\section*{Office hours: an ohmic ceiling on nickel attack through a gold pore}

\textbf{Student:} Nickel at the bottom of a pore in a gold film dissolves while gold deposits elsewhere. Why should the electrolyte set a ceiling on that rate? A faster electrode reaction should give a faster attack.

\textbf{Lecturer:} The current still has to cross the solution, and that costs voltage. Take a straight cylindrical pore of radius $a$ through gold of thickness $h$. Flat nickel fills its base at $z=-h$, its mouth lies at $z=0$, and the bath fills the half-space $z>0$. The solution has uniform conductivity $s$ and obeys Ohm's law, $\mathbf J=-s\nabla\phi$, with no concentration gradients. The state is steady, so $\nabla^2\phi=0$. Current out of the nickel counts as positive, $I$ is its total, and $j=I/(\pi a^2)$ is its mean density.

\textbf{Student:} And where does the current go?

\textbf{Lecturer:} To gold far from the pore, joined to the nickel through the metal. The model assumes that the pore wall and the gold face around the mouth are blocked and pass no current. The solution potential tends to zero far away. Under these premises I claim
\begin{equation}
j\le\frac{sU}{h+\pi a/4}. \label{eq:claim}
\end{equation}

\textbf{Student:} You haven't said what $U$ is. An applied voltage? Nobody connected a power supply.

\textbf{Lecturer:} It is the difference of equilibrium potentials, $U=E_{\rm Au}-E_{\rm Ni}>0$, both on one reference scale. Let the joined metals have potential $\phi_M$. Nickel that dissolves everywhere on the base satisfies $\phi_M-\phi\ge E_{\rm Ni}$. The remote gold is a cathode in solution at zero potential, so $\phi_M\le E_{\rm Au}$. Subtracting gives
\begin{equation}
\phi\le E_{\rm Au}-E_{\rm Ni}=U \quad\text{on the nickel.} \label{eq:U}
\end{equation}
Any voltage spent on driving the electrode reactions lowers $\phi$ at the nickel below $U$.

\section*{First derivation: a trial potential}

\textbf{Student:} Then solve Laplace's equation in the pore and the bath.

\textbf{Lecturer:} A bound needs less. First hold the solution at the base at exactly $U$, and call the resulting potential $\psi$ and its current $I_\psi$. The dissipated power is
\begin{equation}
UI_\psi=s\int|\nabla\psi|^2\,dV. \label{eq:power}
\end{equation}
Let $v$ be any continuous potential of finite power that equals $U$ on the base and falls to zero far away. Write $v=\psi+w$. Then
\begin{equation}
\int|\nabla v|^2dV=\int|\nabla\psi|^2dV+\int|\nabla w|^2dV
+2\int\nabla\psi\cdot\nabla w\,dV .
\end{equation}
The last integral becomes a surface integral of $w\,\partial\psi/\partial n$, because $\nabla^2\psi=0$. It vanishes: $w=0$ on the base and far away, and $\partial\psi/\partial n=0$ on the blocked gold. Hence
\begin{equation}
UI_\psi\le s\int|\nabla v|^2dV. \label{eq:dirichlet}
\end{equation}
This is Dirichlet's principle.

\textbf{Student:} So you may guess the potential wrongly and still get a true statement?

\textbf{Lecturer:} Yes, and the error has a known sign. I guess a flat potential $V$ across the mouth. Inside the pore, take the linear potential
\begin{equation}
v=V-(U-V)\frac{z}{h},
\end{equation}
which costs the power $s\pi a^2(U-V)^2/h$. Outside, take the potential of a disc held at $V$ in an otherwise blocked plane.

\textbf{Student:} That disc is the part people quote. I want to see it derived.

\textbf{Lecturer:} Use oblate spheroidal coordinates,
\begin{equation}
\rho=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\xi\eta,
\end{equation}
with $\xi\ge0$ and $0\le\eta\le1$. The disc is $\xi=0$, and the surrounding plane is $\eta=0$. The length factors are
\begin{equation}
h_\xi=a\sqrt{\frac{\xi^2+\eta^2}{1+\xi^2}},\quad
h_\eta=a\sqrt{\frac{\xi^2+\eta^2}{1-\eta^2}},\quad
h_\varphi=\rho .
\end{equation}
For a potential that depends on $\xi$ alone, the current through a surface of constant $\xi$ contains the factor $h_\eta h_\varphi/h_\xi=a(1+\xi^2)$. Laplace's equation therefore reads
\begin{equation}
\frac{d}{d\xi}\left[(1+\xi^2)\frac{dv}{d\xi}\right]=0,
\qquad v=V\left(1-\frac{2}{\pi}\arctan\xi\right).
\end{equation}
This equals $V$ on the disc, vanishes far away, and sends no current through the plane $\eta=0$. Its total current is
\begin{equation}
I_d=s\int_0^{2\pi}\!d\varphi\int_0^1\!d\eta\;a(1+\xi^2)\,
\frac{2V}{\pi(1+\xi^2)}=4saV. \label{eq:disc}
\end{equation}
The outside power is thus $VI_d=4saV^2$. The disc has one access resistance, $1/(4sa)$.

\textbf{Student:} You still have a free number, $V$.

\textbf{Lecturer:} I choose it to make the bound tight. With $G_p=s\pi a^2/h$ and $G_d=4sa$, \eqref{eq:dirichlet} becomes
\begin{equation}
UI_\psi\le G_p(U-V)^2+G_dV^2 .
\end{equation}
Setting the derivative with respect to $V$ to zero gives $V=UG_p/(G_p+G_d)$. Insert it:
\begin{equation}
I_\psi\le\frac{G_pG_d}{G_p+G_d}\,U
=\frac{U}{h/(s\pi a^2)+1/(4sa)} .
\end{equation}
Division by $\pi a^2$ gives the right side of \eqref{eq:claim}.

\textbf{Student:} But you pinned the base at $U$. In \eqref{eq:U} the potential there may vary and lie below $U$. Could an uneven base carry more?

\textbf{Lecturer:} No. Let $\phi$ be the actual potential, with normal current densities $J_\phi$ and $J_\psi$ out of the base. Green's second identity, applied to the two harmonic potentials with the same blocked walls, gives
\begin{equation}
UI=\int_{\rm base}\psi J_\phi\,dA=\int_{\rm base}\phi J_\psi\,dA
\le U\int_{\rm base}J_\psi\,dA=UI_\psi .
\end{equation}
The contribution from a large hemisphere vanishes, since potentials fall as the inverse distance and fields as its square. The inequality uses $\phi\le U$ and $J_\psi\ge0$. The latter holds because $\psi$ has its maximum $U$ on the base. So $I\le I_\psi$, and \eqref{eq:claim} is proved.

\section*{Second derivation: the power of the actual current}

\textbf{Student:} Everything there hangs on a guessed potential. Can you get the result without one?

\textbf{Lecturer:} Start from the actual current instead, and assume that it is symmetric about the pore axis. The power delivered at the base is dissipated in the pore and in the bath:
\begin{equation}
\int_{\rm base}\phi J_z\,dA=P_p+P_b .
\end{equation}
Since $J_z\ge0$ and $\phi\le U$ on the nickel, the left side is at most $UI$. Hence
\begin{equation}
UI\ge P_p+P_b. \label{eq:balance}
\end{equation}
I now need lower bounds on both terms.

\textbf{Student:} The pore is easy: it's a resistor.

\textbf{Lecturer:} A resistor with uneven current. Each cross-section carries the same total $I$, because the wall is blocked. The Cauchy--Schwarz inequality gives
\begin{equation}
I^2=\left(\int J_z\,dA\right)^2\le\pi a^2\int J_z^2\,dA .
\end{equation}
Integrating over the length $h$ and dividing by $s$ gives
\begin{equation}
P_p\ge\frac1s\int J_z^2\,dV\ge\frac{hI^2}{s\pi a^2}. \label{eq:pp}
\end{equation}

\textbf{Student:} And the bath? You don't know how the current is spread over the mouth.

\textbf{Lecturer:} Let $g(\rho)$ be that unknown density, zero for $\rho>a$, and define
\begin{equation}
\hat g(k)=\int_0^a\rho\,g(\rho)J_0(k\rho)\,d\rho .
\end{equation}
Here $J_0$ is a Bessel function. The decaying solution with $-s\,\partial\phi/\partial z=g$ at $z=0$ is
\begin{equation}
\phi(\rho,z)=\frac1s\int_0^\infty\hat g(k)J_0(k\rho)e^{-kz}\,dk ,
\end{equation}
because the Hankel transform inverts as $g=\int_0^\infty k\hat gJ_0(k\rho)\,dk$. The power entering the bath is
\begin{equation}
P_b=2\pi\int_0^a\rho\,g\,\phi(\rho,0)\,d\rho
=\frac{2\pi}{s}\int_0^\infty\hat g(k)^2\,dk. \label{eq:pb}
\end{equation}

\textbf{Student:} That is exact, but $\hat g$ is still unknown.

\textbf{Lecturer:} Its total is known, and one suitable weight brings the total out. Write $J_0(k\rho)$ as the average of $\cos(k\rho\cos\theta)$ over $0<\theta<\pi$. For $|b|<a$,
\begin{equation}
\int_0^\infty\frac{\sin(ka)\cos(kb)}{k}\,dk
=\frac12\left(\frac\pi2+\frac\pi2\right)=\frac\pi2 ,
\end{equation}
since $\sin(ka)\cos(kb)$ is half the sum of $\sin k(a+b)$ and $\sin k(a-b)$. Averaging with $b=\rho\cos\theta$ keeps the value $\pi/2$ for every $\rho<a$. Therefore
\begin{equation}
\int_0^\infty\hat g(k)\frac{\sin ka}{k}\,dk
=\frac\pi2\int_0^a\rho\,g\,d\rho=\frac I4. \label{eq:weight}
\end{equation}
Integration by parts also gives
\begin{equation}
\int_0^\infty\frac{\sin^2ka}{k^2}\,dk
=a\int_0^\infty\frac{\sin2ka}{k}\,dk=\frac{\pi a}{2}.
\end{equation}
Apply Cauchy--Schwarz to \eqref{eq:weight}:
\begin{equation}
\frac{I^2}{16}\le\frac{\pi a}{2}\int_0^\infty\hat g^2\,dk,
\qquad
P_b\ge\frac{2\pi}{s}\,\frac{I^2}{8\pi a}=\frac{I^2}{4sa}. \label{eq:pbbound}
\end{equation}
The access resistance has appeared without a disc at fixed potential. Insert \eqref{eq:pp} and \eqref{eq:pbbound} into \eqref{eq:balance} and divide by $I>0$:
\begin{equation}
U\ge I\left(\frac{h}{s\pi a^2}+\frac{1}{4sa}\right)
=\frac js\left(h+\frac{\pi a}{4}\right).
\end{equation}
This is \eqref{eq:claim} again.

\section*{A number, and how loose it can be}

\textbf{Student:} Put in a hot gold cyanide bath, with a pore 100~nm across in 50~nm of gold.

\textbf{Lecturer:} The radius is half the width, so $a=50$~nm. I assume $s=10$~S/m and $U=0.5$~V for this model bath. Temperature enters the formula through $s$ and $U$. The effective length $h+\pi a/4$ is 89.3~nm, of which the mouth supplies 44.0\%. The ceiling is 56.0~MA/m$^2$. It is the model's value.

The plot below shows the ceiling against the pore width $2a$, with $h=50$~nm, $s=10$~S/m and $U=0.5$~V held fixed. In narrow pores it levels off at $sU/h$, the value for the pore's resistance alone, and in wide ones it approaches $4sU/(\pi a)$, the value for the mouth alone. The two limits cross at a width of 127~nm, where pore and mouth contribute equally and the ceiling is half of either limit.

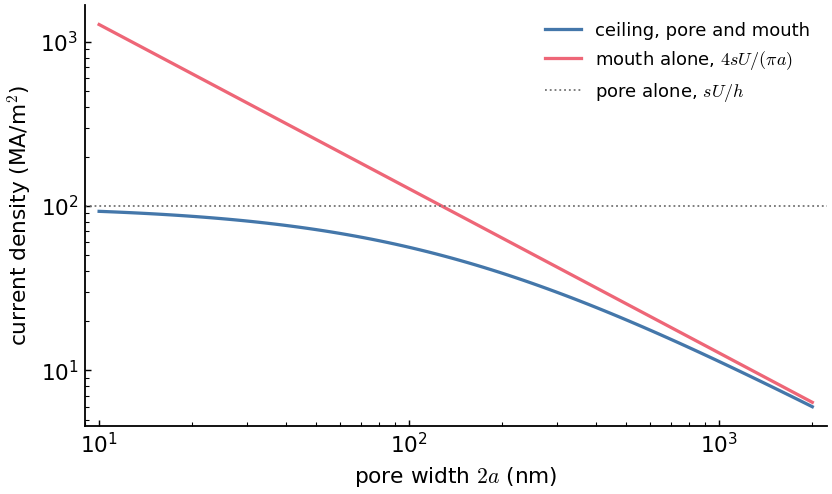

\textbf{Student:} A ceiling can be uselessly high. How far below it is the current of a base held at $U$?

\textbf{Lecturer:} Use Thomson's principle. Among divergence-free current fields with total $I$ out of the base and none through blocked walls, the one from an equipotential base dissipates least. Take a uniform density $j$ through pore and mouth as a trial. Then $\hat g=jaJ_1(ka)/k$, and \eqref{eq:pb} gives
\begin{equation}
P_b=\frac{2\pi j^2a^2}{s}\int_0^\infty\frac{J_1(ka)^2}{k^2}\,dk
=\frac{2\pi j^2a^3}{s}\,\frac{4}{3\pi}=\frac{8j^2a^3}{3s}.
\end{equation}
Adding the pore power $\pi a^2hj^2/s$ and dividing by $I^2$ bounds the resistance from above. With the base at $U$, both bounds together give
\begin{equation}
\frac{sU}{h+8a/(3\pi)}\le j\le\frac{sU}{h+\pi a/4}. \label{eq:bracket}
\end{equation}
For this pore the ceiling exceeds that current density by at most 3.6\%.

\textbf{Student:} So if I measure some attack rate, is the electrolyte holding it back?

\textbf{Lecturer:} Take a made-up mean current density of 100~A/m$^2$ with an equipotential solution layer at the base. By the same upper bound on resistance, the ohmic drop is at most
\begin{equation}
\frac{j}{s}\left(h+\frac{8a}{3\pi}\right),
\end{equation}
which is 0.924~$\mu$V, or 1.85 parts per million of $U$. In this model, the remaining voltage is spent at the electrodes.

\section*{What each route assumes}

\textbf{Student:} I object to the blocked gold. Gold next to the pore could be the cathode.

\textbf{Lecturer:} Then the premise fails and the ceiling changes. Suppose the outer face is active but the wall is blocked. Measure $\phi$ from $\phi_M-E_{\rm Au}$, so that $\phi\ge0$ at every cathodic point and $\phi\le U$ on the nickel. Current leaving through the face then carries non-negative power out, and $P_p\le UI$. With \eqref{eq:pp} this gives
\begin{equation}
j\le\frac{sU}{h},
\end{equation}
here 100~MA/m$^2$. The mouth term has gone.

\textbf{Student:} And if the wall is active too?

\textbf{Lecturer:} Consider ideal electrodes, with solution at $U$ on the nickel and at zero on the wall. Near the bottom rim, at distances $r$ much smaller than $a$ and $h$, the leading potential is $\phi=2U\theta/\pi$, with $\theta$ measured from the wall. The base field is $2U/(\pi r)$. Between $r_1$ and $r_2$ the nickel sends out, per unit rim length,
\begin{equation}
\int_{r_1}^{r_2}\frac{2sU}{\pi r}\,dr=\frac{2sU}{\pi}\ln\frac{r_2}{r_1}.
\end{equation}
This grows without bound as $r_1\to0$. Ohm's law then gives no finite ceiling.

\textbf{Student:} Then list what is shared and what is not.

\textbf{Lecturer:} Both derivations assume the following.
\begin{itemize}
\item The pore is a straight cylinder with flat nickel at its base, and the bath is a half-space.
\item The wall and the nearby gold face pass no current, and the cathode is remote.
\item The state is steady and follows Ohm's law without concentration gradients.
\item The nickel dissolves at every point of the base, so \eqref{eq:U} holds.
\end{itemize}
The first derivation adds a trial potential of finite power and Green's identity. It needs no axial symmetry of the base potential. It also survives a conductivity $\sigma(\mathbf r)$ that varies in space, provided that $\sigma\le s$ everywhere: replacing $\sigma$ by $s$ on the right of \eqref{eq:dirichlet} can but raise the bound.

The second derivation adds axial symmetry and a mouth current density with a Hankel transform. Its bath step uses a uniform conductivity for $z>0$. In return it needs no potential chosen in advance, and it shows where the voltage goes: at least $jh/s$ for the pore and at least $\pi aj/(4s)$ for the mouth, each counted as power per unit current.